# The aligned rotor and the oblate spheroidal wave equation

## The equation and the claims

**Lecturer:** Take a rigid linear molecule without a permanent dipole. Its free rotational energies are $BJ(J+1)$, so $B$ is an energy, and angular momentum is measured in units of $\hbar$. Its polarizabilities along and across the axis are constants, with $\Delta\alpha=\alpha_\parallel-\alpha_\perp>0$. A uniform field $E_0\cos\omega t$ points along $z$, at an angle $\theta$ to the axis. The induced dipole then has the energy $-\tfrac12E_0^2\cos^2\omega t\,(\alpha_\perp+\Delta\alpha\cos^2\theta)$.

**Student:** That depends on time. How can it have stationary levels?

**Lecturer:** We take as a premise that the field is off resonance and oscillates much faster than the molecule turns, and we replace $\cos^2\omega t$ by its average, $1/2$. Measuring energies from the angle-independent term $-\alpha_\perp E_0^2/4$ leaves

$$\frac HB=\hat J^2-D\cos^2\theta,\qquad D=\frac{\Delta\alpha\,E_0^2}{4B}.\tag{1}$$

This commutes with $\hat J_z$, so write $\psi=S(x)e^{iM\phi}$ with $x=\cos\theta$ and $m=|M|$. The eigenvalue $\lambda$ of $H/B$ follows from

$$\frac{d}{dx}\left[(1-x^2)\frac{dS}{dx}\right]+\left[\lambda+Dx^2-\frac{m^2}{1-x^2}\right]S=0,\tag{2}$$

with $S$ real and bounded at $x=\pm1$.

**Student:** The spheroidal equation I know contains $\lambda-c^2x^2$. Your sign is wrong for it.

**Lecturer:** That is the prolate equation. The oblate angular equation contains $\lambda+c^2x^2$, so (2) is the oblate equation with $c^2=D$. From here on $c=\sqrt D$.

**Student:** But $\hat J^2$ no longer commutes with $H$. What labels the states?

**Lecturer:** Their zeros. At fixed $m$, (2) is a Sturm–Liouville problem. Its eigenvalues are simple, so they do not cross as $D$ varies. The eigenfunction numbered $n=0,1,2,\dots$ has $n$ zeros in $(-1,1)$ and takes the factor $(-1)^n$ under the reflection $x\to-x$. At $D=0$ we have $n=J-m$, so we keep $J=m+n$ as a label. Inversion also sends $\phi$ to $\phi+\pi$, which makes the parity $(-1)^{n+m}=(-1)^J$. We keep both parities and leave nuclear spin out of the model.

There are three claims. For $D\to0$ at fixed $J$ and $M$,

$$\lambda=J(J+1)-D\left[\frac13+\frac{2\,[J(J+1)-3M^2]}{3(2J-1)(2J+3)}\right]+O(D^2).\tag{3}$$

For $D\to\infty$ at fixed $M$ and $v=0,1,2,\dots$, the states $J=m+2v$ and $J=m+2v+1$ form a doublet of opposite parities at

$$\lambda=-D+2q\sqrt D-\frac{q^2-M^2+1}{2}+O(D^{-1/2}),\qquad q=2v+m+1.\tag{4}$$

In the same limit the ground state has

$$\langle\cos^2\theta\rangle=1-\frac1{\sqrt D}+O(D^{-1}).\tag{5}$$

## First route: basis states and matrix elements

**Lecturer:** For a weak field, treat $-D\cos^2\theta$ as a perturbation of the free rotor.

**Student:** Each free level has $2J+1$ states. You need degenerate perturbation theory.

**Lecturer:** The perturbation conserves $M$ and the reflection symmetry. Within a block where both are fixed, $J$ advances in steps of 2 and each level is simple. The first-order shift is therefore $-D\langle J,M|\cos^2\theta|J,M\rangle$. The spherical harmonics obey the recurrence

$$\cos\theta\,|J,M\rangle=A_{J+1}|J+1,M\rangle+A_J|J-1,M\rangle,\qquad A_J^2=\frac{J^2-M^2}{4J^2-1},\tag{6}$$

with $A_J\ge0$. The expectation value we need is the squared norm of this vector:

$$A_J^2+A_{J+1}^2=\frac{2J(J+1)-1-2M^2}{(2J-1)(2J+3)}.\tag{7}$$

Since $(2J-1)(2J+3)=4J(J+1)-3$, subtracting $1/3$ leaves $2[J(J+1)-3M^2]$ over three times that denominator. This is the bracket in (3).

**Student:** You wrote the first term of a series. Does the series converge?

**Lecturer:** Write the perturbation as the constant $-D/2$ plus $-D(\cos^2\theta-\tfrac12)$, an operator of norm $D/2$. Neighbouring levels $J$ and $J+2$ of a block are separated by $4J+6\ge6$. By Kato's criterion, the series for a simple eigenvalue of a self-adjoint operator converges if the norm of the perturbation is less than half the distance to the rest of the spectrum. So $D<6$ is sufficient.

**Student:** That leaves you with nothing at large $D$.

**Lecturer:** There we change the unperturbed problem. The potential is $-c^2+c^2\sin^2\theta$, with a well at each pole. Put $\chi=\sqrt{\sin\theta}\,S$, so that the norm becomes $\int\chi^2d\theta$. Equation (2) turns into

$$-\chi''+\left[\frac{m^2-\frac14}{\sin^2\theta}-\frac14+c^2\sin^2\theta\right]\chi=(\lambda+c^2)\chi,$$

with primes denoting derivatives in $\theta$. Near $\theta=0$, the kinetic term balances $c^2\theta^2$ at a width of order $c^{-1/2}$. Insert $1/\sin^2\theta=1/\theta^2+1/3+O(\theta^2)$ and $\sin^2\theta=\theta^2-\theta^4/3+O(\theta^6)$, and count $\theta^2$ as $1/c$. The terms of order $c$ and of order 1 are

$$h_0=-\frac{d^2}{d\theta^2}+\frac{m^2-\frac14}{\theta^2}+c^2\theta^2,\qquad h_1=\frac{m^2-1}{3}-\frac{c^2\theta^4}{3},$$

and the rest is of order $1/c$.

The operator $h_0$ is the radial operator of a two-dimensional oscillator, which we take on $0<\theta<\infty$. Set $s=c\theta^2$ and $\chi=\theta^{m+1/2}e^{-s/2}w(s)$, where the power of $\theta$ corresponds to bounded $S$. Then $h_0\chi=\varepsilon\chi$ becomes

$$s\frac{d^2w}{ds^2}+(m+1-s)\frac{dw}{ds}+\left(\frac{\varepsilon}{4c}-\frac{m+1}{2}\right)w=0.$$

This is Laguerre's equation. The solution regular at $s=0$ gives a normalizable $\chi$ when the last bracket is an integer $v\ge0$. Thus $w=L_v^m(s)$ and $\varepsilon=2c(2v+m+1)=2cq$.

**Student:** Then $\lambda=-c^2+2cq$, and you can stop.

**Lecturer:** The shift from $h_1$ does not shrink as $c$ grows, so we need it for a remainder that tends to zero. For normalized oscillator states, the Laguerre recurrence reads

$$s|v\rangle=q|v\rangle-\sqrt{(v+1)(v+m+1)}\,|v+1\rangle-\sqrt{v(v+m)}\,|v-1\rangle.$$

Its diagonal element and its squared norm give

$$\langle s\rangle=q,\qquad\langle s^2\rangle=q^2+(v+1)(v+m+1)+v(v+m)=\frac{3q^2-m^2+1}{2}.$$

Because $c^2\theta^4=s^2$,

$$\langle h_1\rangle=\frac{m^2-1}{3}-\frac{3q^2-m^2+1}{6}=-\frac{q^2-m^2+1}{2}.$$

In second order, matrix elements of order 1 are divided by multiples of the spacing $4c$, so they contribute at order $1/c$. That establishes the energy in (4).

**Student:** For a molecule sitting at one pole. That state has no definite parity, and you have ignored the other well.

**Lecturer:** Each order of the expansion gives a polynomial in $s$ times $\theta^{m+1/2}e^{-s/2}$. Cut this function off smoothly at a fixed angle short of the equator, which changes it by an amount exponentially small in $c$. Now add or subtract its mirror image. The two combinations have opposite reflection symmetry, yet they satisfy the eigenvalue equation with the same approximate $\lambda$ and with residuals of the same norm.

For a self-adjoint operator, a normalized function with a residual of norm $\delta$ guarantees an eigenvalue within $\delta$. By going to higher orders we can make $\delta$ smaller than any chosen power of $1/c$. Both blocks therefore contain a level with the same expansion, and the splitting falls faster than any power of $1/c$.

We assume that these pole states account for all the lowest levels of each block. Counting upward from $v=0$, the even one is then $n=2v$ and the odd one is $n=2v+1$. These are $J=m+2v$ and $J=m+2v+1$, of opposite parity.

**Student:** And the alignment? You have two wells and a corrected wave function to average over.

**Lecturer:** Both wells give the same average, and in each $\cos^2\theta=1-s/c+O(s^2/c^2)$. The correction to the state is of order $1/c$, so it changes $\langle s\rangle/c$ at order $1/c^2$. Hence $\langle\cos^2\theta\rangle=1-q/c+O(c^{-2})$. The ground state has $v=m=0$ and $q=1$, which gives (5).

## Second route: counting zeros in the complex plane

**Student:** All of that rests on two recurrences that you quoted. Can you get the result without basis states?

**Lecturer:** Yes, from the differential equation and the number of its zeros. Put $S=(1-x^2)^{m/2}u(x)$ in (2). With primes now denoting derivatives in $x$,

$$(1-x^2)u''-2(m+1)xu'+[\lambda-m(m+1)+Dx^2]u=0.\tag{8}$$

At $x=\pm1$ the Frobenius exponents are $0$ and $-m$, with a logarithmic second solution when $m=0$. Bounded $S$ selects the analytic solution at both points. The equation has no other finite singular point, so $u$ is an entire function. Its logarithmic derivative $p=u'/u$ is single-valued and obeys the Riccati equation

$$(1-x^2)(p'+p^2)-2(m+1)xp+\lambda-m(m+1)+Dx^2=0.\tag{9}$$

By the argument principle, for a counterclockwise circle on which $u$ does not vanish,

$$\frac1{2\pi i}\oint p\,dx=\text{number of zeros of }u\text{ inside}.\tag{10}$$

**Student:** That gives an integer. How does an integer fix a shift that varies continuously with $D$?

**Lecturer:** By staying constant. In an expansion of $p$, the term independent of the field supplies the whole integer, and each other term must integrate to zero. That is one condition for each coefficient of $\lambda$.

Begin at $D=0$ with $u=\sum_k\gamma_kx^k$, even or odd. Equation (8) gives

$$\frac{\gamma_{k+2}}{\gamma_k}=\frac{(k+m)(k+m+1)-\lambda}{(k+1)(k+2)}.$$

The ratio tends to 1, so an unending series has radius of convergence 1 and cannot be entire. The series must stop at some degree $n$. This gives a polynomial $u_0$ and $\lambda_0=J(J+1)$ with $J=n+m$. Its $n$ zeros lie in $(-1,1)$.

Assume that $\lambda$ and $u$ are analytic in $D$ near zero, and write $\lambda=\lambda_0+D\lambda_1+\dots$, $u=u_0+Du_1+\dots$ and $p=p_0+Dp_1+\dots$. For small enough $D$, the circle $|x|=2$ still encloses $n$ zeros. Since $p$ is odd in $x$, the Laurent series on that circle are

$$p_0=\frac nx+\frac a{x^3}+\dots,\qquad p_1=bx+\frac0x+O(x^{-3}),$$

where (10) has fixed both coefficients of $1/x$.

**Student:** You slipped in that $p_1$ starts at $x$. Why not $x^3$, or infinitely many positive powers?

**Lecturer:** The correction $u_1$ satisfies the $D=0$ equation with the source $-(\lambda_1+x^2)u_0$, a polynomial of degree $n+2$. The $D=0$ operator sends $x^k$ to

$$[\lambda_0-(k+m)(k+m+1)]x^k+k(k-1)x^{k-2},$$

and the bracket vanishes for $k=n$ and for no other $k\ge0$. We can therefore solve downward from degree $n+2$, with $\lambda_1$ absorbing the condition at degree $n$. So $u_1$ is a polynomial of degree $n+2$, and $p_1=(u_1/u_0)'$ grows as $x$.

Now collect powers. At $D=0$, the $x^{-2}$ terms of (9) give

$$n(n-1)-(2J-1)a=0.$$

The part of (9) that is linear in $D$ is

$$(1-x^2)(p_1'+2p_0p_1)-2(m+1)xp_1+\lambda_1+x^2=0,$$

in which $p_1'+2p_0p_1=(2n+1)b+2ab/x^2+\dots$. Its $x^2$ terms give $b=1/(2J+3)$, and its constant terms give $\lambda_1=-(2n+1-2a)b$. With $n=J-m$,

$$\lambda_1=-\frac{(2n+1)(2J-1)-2n(n-1)}{(2J-1)(2J+3)}=-\frac{2J(J+1)-1-2m^2}{(2J-1)(2J+3)}.$$

Separating $-1/3$ from this fraction gives (3).

**Student:** At large $D$ you have no polynomial to start from.

**Lecturer:** We move the contour. Take a circle of small fixed radius $\rho<1$ about $x=1$. Assume that for large $c$ it encloses a fixed number $v$ of zeros, all in the interval $(-1,1)$. Assume also that on each such circle there are expansions

$$p=c\,r_0+r_1+\frac{r_2}{c}+\dots,\qquad\lambda=\ell_0c^2+\ell_1c+\ell_2+\dots,$$

which hold uniformly and can be differentiated term by term. At order $c^2$, (9) reads

$$(1-x^2)r_0^2+\ell_0+x^2=0.$$

If $\ell_0$ differed from $-1$, then $r_0^2$ would have a simple pole at $x=1$, and $r_0$ would change sign on going once round a small circle. But $p$ is single-valued. Therefore $\ell_0=-1$ and $r_0=\pm1$.

**Student:** And now you will pick the sign that gives the answer you want.

**Lecturer:** The real equation picks it. Write (2) as $[(1-x^2)S']'=WS$, with $W=m^2/(1-x^2)-\lambda-c^2x^2$. Since $\lambda=-c^2+O(c)$, $W$ is positive on $0\le x\le1-\rho$ for large $c$. On that interval,

$$[(1-x^2)SS']'=(1-x^2)S'^2+WS^2>0.$$

By symmetry $SS'=0$ at $x=0$, so $SS'>0$ for $0<x\le1-\rho$. Thus $S$ has no zero there, and $p=S'/S+mx/(1-x^2)$ is positive where the circle crosses the interval. This forces $r_0=+1$.

At order $c$, (9) gives

$$r_1=\frac{(m+1)x-\ell_1/2}{1-x^2}.$$

Its residue at $x=1$ is $\ell_1/4-(m+1)/2$, and by (10) this equals $v$. Hence $\ell_1=2(2v+m+1)=2q$, and

$$r_1=\frac v{x-1}-\frac\kappa{x+1},\qquad\kappa=v+m+1.$$

At order 1,

$$2r_2=-r_1'-r_1^2+\frac{2(m+1)x\,r_1+m(m+1)-\ell_2}{1-x^2}.$$

The residues at $x=1$ of $r_1'$, $r_1^2$, $xr_1/(1-x^2)$ and $1/(1-x^2)$ are, in turn, $0$, $-v\kappa$, $(m+1)/4$ and $-1/2$. The residue of $r_2$ must vanish, so

$$v\kappa+\frac{(m+1)^2}{2}-\frac{m(m+1)-\ell_2}{2}=0.$$

It follows that

$$\ell_2=-2v(v+m+1)-(m+1)=-\frac{q^2-m^2+1}{2},$$

and we have the energy in (4) again.

**Student:** I see one series for each $v$. Where is the doublet?

**Lecturer:** Count the zeros on the whole interval. There are $v$ near $x=1$ and, by symmetry, $v$ near $x=-1$. We have just shown that there are none between, apart from the zero at $x=0$ of an odd function. So $n=2v$ and $n=2v+1$ both lead to the count $v$ inside the circle.

At each later order, the new coefficient $\ell_j$ enters $2r_j$ as $-\ell_j/(1-x^2)$. This has a nonzero residue, so (10) fixes $\ell_j$ in terms of $v$ and $m$. The states $J=m+2v$ and $J=m+2v+1$ thus share every coefficient, and their splitting falls faster than any power of $1/c$.

**Student:** You never constructed a normalized wave function, so you cannot average $\cos^2\theta$.

**Lecturer:** The Hellmann–Feynman theorem does it, because $\lambda$ is a simple eigenvalue at fixed $M$ and $\partial(H/B)/\partial D=-\cos^2\theta$. Assuming that (4) can be differentiated term by term,

$$\langle\cos^2\theta\rangle=-\frac{d\lambda}{dD}=1-\frac q{\sqrt D}+O(D^{-3/2}).\tag{11}$$

Setting $q=1$ gives (5). The constant $\ell_2$ drops out of the derivative, so the term in $1/D$ that (5) allows has coefficient zero.

## What each route assumes

**Student:** Both routes start from the same equation. How independent are they?

**Lecturer:** They share the model: a rigid linear rotor, constant polarizabilities with $\Delta\alpha>0$, and a uniform, linearly polarized, nonresonant field averaged over its cycle. They also share the boundary condition and the Sturm–Liouville labels. Neither takes a result from the other, so their agreement tests the passage from (1) to (3), (4) and (5), while (1) itself is a premise of both.

**Student:** Then what does the first route add?

**Lecturer:** It uses the completeness and the recurrences of the spherical harmonics and the Laguerre functions. For weak fields it needs no further assumption, since we showed convergence for $D<6$. For strong fields it assumes that the lowest levels are all accounted for by states localized at the poles. Its expansion parameter is $\langle\theta^2\rangle=q/\sqrt D$, which is small when $v$ and $M$ are held fixed as $D$ grows. It finds the alignment as an average over a state, without differentiating an asymptotic series.

**Student:** And the second?

**Lecturer:** It uses the fact that $u$ is entire, together with the argument principle. For weak fields it assumes analyticity in $D$ and supplies no radius of convergence. For strong fields it assumes uniform, differentiable expansions in $1/c$ on the circle, and a fixed number of enclosed zeros, all in $(-1,1)$. From these it derives both the leading energy $-D$ and the growth of $|S|$ toward the poles. For the alignment it assumes that the series for $\lambda$ can be differentiated in $D$, and in return it gives the sharper remainder in (11).

## A numerical test

**Student:** Each strong-field argument contains an assumption. I want a comparison with eigenvalues that use no expansion in $D$.

**Lecturer:** Take a model diatomic process-gas molecule in a laser focus, with assumed values $B/h$ = 10 GHz and $\Delta\alpha/(4\pi\varepsilon_0)$ = 3 Å³. The numbers that follow belong to this model. By (6), the matrix of $\cos^2\theta$ in a block has the diagonal elements (7), and the elements $A_{J+1}A_{J+2}$ between $J$ and $J+2$. We diagonalize (1) using the 20 lowest harmonics of each block.

The energy above the bottom of the wells, $\lambda+D$, is plotted against $D$ for the four lowest levels with $m=0$; over this range and on this scale, five harmonics per block already suffice. The levels start at the free-rotor values $J(J+1)$ and merge into doublets that approach (4) with $v=0$ and $v=1$. The upper pair needs a stronger field to close than the lower one.

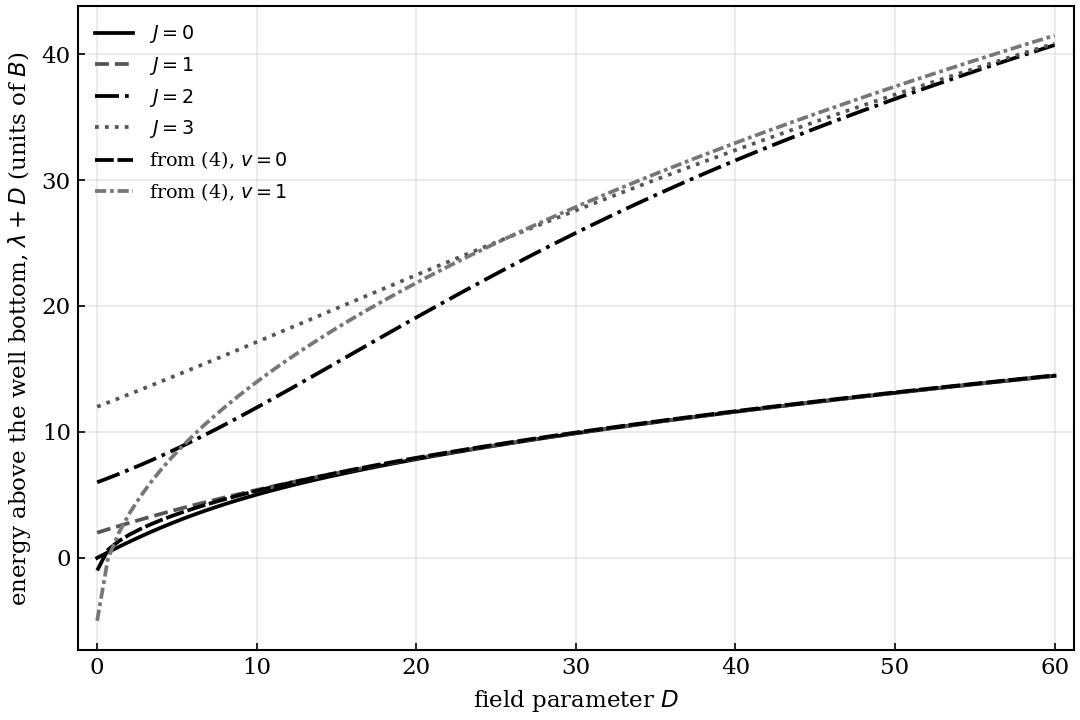

An amplitude $E_0$ = 0.2 V/nm gives $D$ = 0.504. The shifts $\lambda-J(J+1)$ are:

| $J$ | $m$ | From (3) | Diagonalization |
|---|---|---|---|
| 0 | 0 | -0.1679 | -0.1717 |
| 1 | 0 | -0.3023 | -0.3040 |
| 1 | 1 | -0.1008 | -0.1019 |
| 2 | 0 | -0.2639 | -0.2612 |

An amplitude $E_0$ = 3 V/nm gives $D$ = 113.3. The doublets, in units of $B$, are:

| $v$ | $m$ | Labels $J$ | From (4) | Lower level, diagonalization | Splitting, diagonalization |
|---|---|---|---|---|---|
| 0 | 0 | 0 and 1 | -93.05 | -93.08 | 1.9 × 10⁻⁶ |
| 0 | 1 | 1 and 2 | -72.76 | -72.87 | 6.7 × 10⁻⁵ |
| 1 | 0 | 2 and 3 | -54.47 | -54.92 | 0.0021 |

**Student:** The last row misses by 0.45. That could be an error in your constant term.

**Lecturer:** An error in the constant would persist as $D$ grows. When we double the field, which quadruples $D$, the difference falls by more than half, to 0.20. For the ground-state alignment at $D$ = 113.3, the numerical slope $-d\lambda/dD$ of the lowest eigenvalue gives $\langle\cos^2\theta\rangle$ = 0.9059, and $1-1/\sqrt D$ gives 0.9061.